# Germanium redistribution in a fully mixed alloy melt: limits and scaling

A pulse melts a Si–Ge layer from its surface down to a depth $d$. The melt then freezes from the bottom towards the surface. The premises are a planar front, a melt of uniform composition at every moment, no diffusion in the solid, and no loss of atoms through the surface. All amounts $N_i$ are atoms per unit area left in the melt, $N=N_{\rm Si}+N_{\rm Ge}$, and the subscript 0 marks the start of freezing. The letter $x$ denotes the atomic fraction of Ge, with $x_l$ in the melt, $x_s$ in the solid forming at the front, and $x_0$ in the melt at the start. The partition ratio $K_i$ is the atomic fraction of species $i$ in the forming solid divided by that in the melt.

## The conserved curve

When the melt changes by $dN<0$, species $i$ changes by its share of the forming solid,

$$dN_i=K_i\,\frac{N_i}{N}\,dN \quad\Longrightarrow\quad d\ln N_i=K_i\,d\ln N .$$

Division of the Si equation by the Ge equation removes $N$. If $A=K_{\rm Si}/K_{\rm Ge}$ is constant, integration gives

$$\frac{N_{\rm Si}}{N_{\rm Si0}}=\left(\frac{N_{\rm Ge}}{N_{\rm Ge0}}\right)^{A}. \tag{1}$$

The separate ratios need not be constant. The fractions in the solid add up to one, $K_{\rm Si}(1-x_l)+K_{\rm Ge}x_l=1$, so

$$K_{\rm Ge}=\frac{1}{x_l+A(1-x_l)},\qquad K_{\rm Si}=A\,K_{\rm Ge}.$$

Both ratios change as the melt changes, while their quotient stays at $A$. Equation (1) therefore holds for any starting composition with both species present.

If the quotient drifts between bounds $A_-\le A\le A_+$ during freezing, the same integration gives bounds in place of (1). With $u=N_{\rm Ge}/N_{\rm Ge0}\le1$,

$$u^{A_+}\le \frac{N_{\rm Si}}{N_{\rm Si0}}\le u^{A_-}.$$

From here on $A$ is constant.

## Dimensional analysis

The data are two areal amounts, $N_{\rm Ge0}$ and $N_{\rm Si0}$, and the pure number $A$. The position in the frozen layer is labelled by the amount $N$ still liquid when that position froze. Three areal amounts and one pure number form three dimensionless groups:

$$g=\frac{N}{N_0},\qquad x_0=\frac{N_{\rm Ge0}}{N_0},\qquad A .$$

Hence $x_s=\Phi(g,x_0,A)$. No time appears in the premises, so the front speed can act through the value of $A$ alone. If the solid has the same atom density $n$ at every composition, the depth below the surface is $z=N/n$ and $g=z/d$. Profiles with equal $x_0$ and $A$ then coincide when depth is measured in units of $d$.

The function $\Phi$ has a parametric form. From (1),

$$g=x_0u+(1-x_0)u^{A}, \tag{2}$$

and the solid composition is the derivative of the Ge amount with respect to the total amount:

$$x_s=\frac{x_0\,du}{dg}=\frac{x_0}{x_0+A(1-x_0)u^{A-1}}. \tag{3}$$

In terms of the odds $\rho=x/(1-x)$, this reads

$$\rho_l=\rho_0u^{1-A},\qquad \rho_s=\rho_l/A .$$

For $A>1$ the odds rise as $u$ falls, so the last-frozen surface is enriched in Ge. Exchanging the labels Si and Ge replaces $A$ by $1/A$, which carries every result below over to $A<1$. The following sections take $A>1$.

## How much germanium moves

A single number measures the redistribution. The layer that freezes last, from $g$ to the surface, holds $N_{\rm Ge0}u$ Ge atoms. A uniform layer would hold $N_{\rm Ge0}g$. The relative excess $u-g$ has the derivative $x_s/x_0-1$ with respect to $g$, so it is largest where $x_s=x_0$. There $\rho_s=\rho_0$, which gives

$$u_c=A^{-1/(A-1)},\qquad g_c=u_c\left[x_0+\frac{1-x_0}{A}\right].$$

The solid is richer in Ge than the starting melt for $g<g_c$ and poorer for $g>g_c$. The fraction of all Ge carried into the enriched zone is

$$F=u_c-g_c=(1-x_0)\,f(A),\qquad f(A)=(A-1)\,A^{-A/(A-1)} . \tag{4}$$

Composition and partitioning separate. The number of atoms moved, $N_0x_0(1-x_0)f(A)$, is largest at $x_0=1/2$ for fixed $N_0$ and $A$.

**Small $A-1$.** Put $A=1+\varepsilon$. The exponent in (4) is

$$\frac{A\ln A}{A-1}=(1+\varepsilon)\left(1-\frac{\varepsilon}{2}+\dots\right)=1+\frac{\varepsilon}{2}+\dots,$$

so

$$f=\frac{\varepsilon}{e}\left(1-\frac{\varepsilon}{2}+\dots\right).$$

**Large $A$.** Writing $f=(1-1/A)\,e^{-\ln A/(A-1)}$ and expanding gives

$$f=1-\frac{1+\ln A}{A}+\dots$$

The leading forms $\varepsilon/e$ and $1$ meet at $A=1+e$, that is at $A=$ 3.72. This intersection defines the crossover between weak and strong redistribution. The table compares the two-term forms with (4). It includes the assumed quotient $A=$ 2.5 of the model layer treated in the last section.

| $A$ | $f(A)$ | small-$\varepsilon$ form | large-$A$ form |
|---|---|---|---|
| 1.2 | 0.0670 | 0.0662 | 0.0147 |
| 2 | 0.250 | 0.184 | 0.153 |
| 2.5 | 0.326 | 0.138 | 0.233 |
| 10 | 0.697 | −11.6 | 0.670 |
| 100 | 0.945 | −1770 | 0.944 |

## Limits of the profile

### Weak partitioning

Let $\varepsilon=A-1\to0$ at fixed $g$. Equation (2) gives $\ln u=\ln g+O(\varepsilon)$. The odds obey

$$\ln\frac{\rho_s}{\rho_0}=-\varepsilon\ln u-\ln(1+\varepsilon)=-\varepsilon(1+\ln g)+O(\varepsilon^2).$$

Since $dx=x(1-x)\,d\ln\rho$,

$$x_s=x_0-\varepsilon x_0(1-x_0)(1+\ln g)+O(\varepsilon^2). \tag{5}$$

The correction integrates to zero over $0<g<1$, as conservation of Ge demands, and changes sign at $g=1/e$.

The logarithm makes (5) non-uniform near the surface. The odds in the melt have risen by a factor $e$ when $u=e^{-1/\varepsilon}$. The crossover therefore lies at $\varepsilon|\ln g|\sim1$. Weak partitioning confines a strong change of composition to an exponentially thin surface layer.

### Dilute germanium

Let $x_0\to0$ at fixed $g$ and define $s=g^{1/A-1}$. To lowest order (2) gives $u=g^{1/A}$. Inserting $u=g^{1/A}(1+x_0c)$ and collecting terms of first order in $x_0$ yields $c=(1-s)/A$. The melt composition is $x_l=x_0u/g$, hence

$$x_l=x_0s\left[1+\frac{x_0}{A}(1-s)+\dots\right].$$

The solid follows from $x_s=x_l/[A-(A-1)x_l]$:

$$x_s=\frac{x_0}{A}\,s\left[1+\frac{x_0}{A}\bigl(1+(A-2)s\bigr)+\dots\right]. \tag{6}$$

The leading term is Scheil's law with the constant partition ratio $1/A$.

Because $s$ grows without bound towards the surface, this regime ends inside the layer. A natural mark is the moment when the melt holds equal amounts of Si and Ge. Then $u^{A-1}=\rho_0$, and (2) gives

$$g_m=2x_0\,\rho_0^{1/(A-1)}\qquad(\rho_0<1). \tag{7}$$

For small $x_0$ this becomes $g_m\simeq2x_0^{A/(A-1)}$. It has the same power of $x_0$ as the depth at which $x_0s$ reaches order one.

### Dilute silicon

Let $y_0=1-x_0\to0$ and $s'=g^{A-1}$. Exchanging the species in (6) gives the Si fraction of the solid:

$$1-x_s=A\,y_0\,s'\left[1+y_0\bigl(A+(1-2A)s'\bigr)+\dots\right]. \tag{8}$$

Now $s'\le1$, so the bracket stays bounded up to the surface. The condition $Ay_0\ll1$ suffices for every depth, and no crossover occurs inside the layer. The two dilute limits differ because freezing drives the melt towards Ge: away from the first limit and further into the second.

### Strong partitioning

Let $A\to\infty$ at fixed $g$.

- **For $g>x_0$,** the Ge amount stays near its initial value, $u\to1$, and (2) gives $(1-x_0)u^A\to g-x_0$. Equation (3) then yields
$$x_s\simeq\frac{x_0}{A\,(g-x_0)} .$$
- **For $g<x_0$,** Si is nearly exhausted, $u\simeq g/x_0$, and
$$1-x_s\simeq A\,\frac{1-x_0}{x_0}\left(\frac{g}{x_0}\right)^{A-1}. \tag{9}$$

The limiting profile is a step from Si to Ge at $g=x_0$. Its position at finite $A$ can be defined by $x_s=1/2$, or $\rho_s=1$. Then $u^{A-1}=\rho_0/A$, and (2) gives

$$g_h=x_0\left(1+\frac1A\right)\left(\frac{\rho_0}{A}\right)^{1/(A-1)}\qquad(\rho_0<A). \tag{10}$$

Its expansion for large $A$ is

$$g_h=x_0\left[1-\frac{\ln A-1-\ln\rho_0}{A}+\dots\right].$$

The step approaches its limit with a logarithmic correction, as $f(A)$ does.

The Ge fraction $x_s$ of the forming solid is plotted against the fraction $g$ still liquid, from (2) and (3) with $x_0=$ 0.3 held fixed and several values of $A$. At $A=$ 1.2 the steep rise is confined to the neighbourhood of the surface, $g=0$. With increasing $A$ the profile sharpens, and at $A=$ 100 it is close to the limiting step at $g=x_0$.

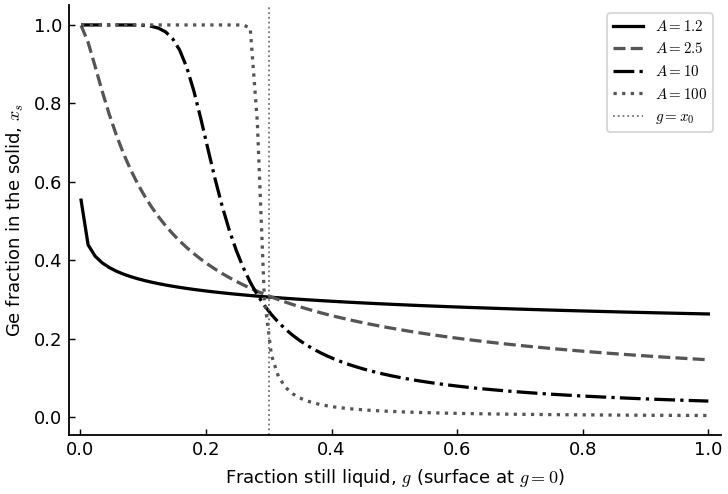

### First and last solid

Let $D_0=x_0+A(1-x_0)$. At the bottom of the melt, (3) with $u=1$ gives $x_s=x_0/D_0$. Differentiating (3) and (2) with respect to $u$ supplies the first correction in $1-g$:

$$x_s=\frac{x_0}{D_0}+\frac{A(A-1)x_0(1-x_0)}{D_0^{3}}(1-g)+\dots$$

At the surface, $g\to0$ at fixed $A$, the term $u^A$ in (2) is small compared with $u$. Thus $u\simeq g/x_0$, and (9) applies again. The surface tends to pure Ge for every $A>1$, with a power $A-1$ that sets how fast. The crossover between the two ends is (10) when the first solid contains less than half Ge.

## Remixing by further pulses

Equation (1) can be written as

$$N_{\rm Si}=C\,N_{\rm Ge}^{A},\qquad C=\frac{N_{\rm Si0}}{N_{\rm Ge0}^{A}} .$$

Consider a second pulse that melts and mixes the top part of a frozen profile, down to a position labelled $g=p\le1$. The atoms above this position are those that were still liquid when the front passed it. Their amounts lie on the same curve, with the same $C$. The new melt thus repeats the old state, and with equal $A$ it freezes into the old profile. Mixing does erase the profile for a moment, but freezing restores it.

This settles any sequence of pulses with one value of $A$. Each pulse rearranges atoms within its own melt and conserves the amounts above the deepest melt boundary. The deepest pulse consequently starts from the original amounts in its layer. Shallower or equally deep pulses after it change nothing. **The final profile is that of the deepest pulse acting alone**, whatever the number and order of the pulses.

If the last pulse has another quotient $A'$, it rewrites the profile down to its own depth. Its melt starts at $x_l(p)$. In the limit $A'\to1$ it leaves a flat cap of this composition.

### Deepening into silicon

Let an alloy layer lie on pure Si and let each melt contain all the Ge, with areal amount $Q$. The length $\ell=Q/n$ is the thickness that the Ge atoms alone would fill. Then $x_0=\ell/d$ and $\rho_0=\ell/(d-\ell)$. The depth $z_h=g_hd$ of the cap with more than half Ge is

$$z_h=\ell\left(1+\frac1A\right)\left[\frac{\ell}{A(d-\ell)}\right]^{1/(A-1)},\qquad d-\ell>\frac{\ell}{A}, \tag{11}$$

and the depth $z_c=g_cd$ of the zone richer than the starting melt is

$$z_c=u_c\left[\ell+\frac{d-\ell}{A}\right]. \tag{12}$$

A deeper melt thins the Ge-rich cap as $(d-\ell)^{-1/(A-1)}$ and widens the enriched zone. The two terms of (12) are equal at $d=(1+A)\ell$. For shallower melts the Ge term $\ell$ in the bracket is the larger, and for deeper melts the Si term $(d-\ell)/A$ is. The moved fraction $F=(1-\ell/d)f(A)$ tends to $f(A)$ for deep melts, with the relative correction $-\ell/d$.

## Numbers for three pulses

Take a model alloy layer of thickness 40 nm with Ge fraction 0.3 on Si. The quotient is assumed to be $A=$ 2.5, and the atom density is assumed to be 5 × 10²² cm⁻³ throughout. The layer then holds 6.00 × 10¹⁶ Ge atoms per cm², and $\ell=$ 12 nm. Three pulses melt to 40 nm, 60 nm and 50 nm in this order, and each melt is fully mixed. All results are those of the model.

For the third pulse, (2) is solved for $u$ at $g=$ 0.833 in the second profile. This gives the Ge amount in the new melt and its starting fraction. The mean Ge fraction of the top 2 nm equals $x_l$ at that depth.

| Pulse | Melt depth (nm) | $x_0$ | First solid $x_s$ | Cap depth $z_h$ (nm) | Mean $x$ in top 2 nm |
|---|---|---|---|---|---|
| 1 | 40 | 0.300 | 0.146 | 5.18 | 0.884 |
| 2 | 60 | 0.200 | 0.0909 | 3.62 | 0.829 |
| 3 | 50 | 0.221 | 0.102 | 3.62 | 0.829 |

The third pulse starts from a richer melt than the second, because the second profile is poorest in Ge at its bottom. Its first solid has the composition that the second profile already had at 50 nm. The cap depth and the surface composition are unchanged, as the conserved curve requires.

The second pulse does alter the profile, since it adds Si. It reduces the cap depth by the factor 0.698, in agreement with (11). The enriched zone widens from 12.6 nm to 16.9 nm, and the moved fraction $F$ rises from 0.228 to 0.261. The melt depth at which the two terms of (12) are equal is 42 nm, which lies between the first two melt depths.

In the first pulse the melt reaches equal amounts of Si and Ge when 13.6 nm remain liquid, by (7). The solid reaches half Ge later, at 5.18 nm, because $\rho_s$ is smaller than $\rho_l$ by the factor $A$.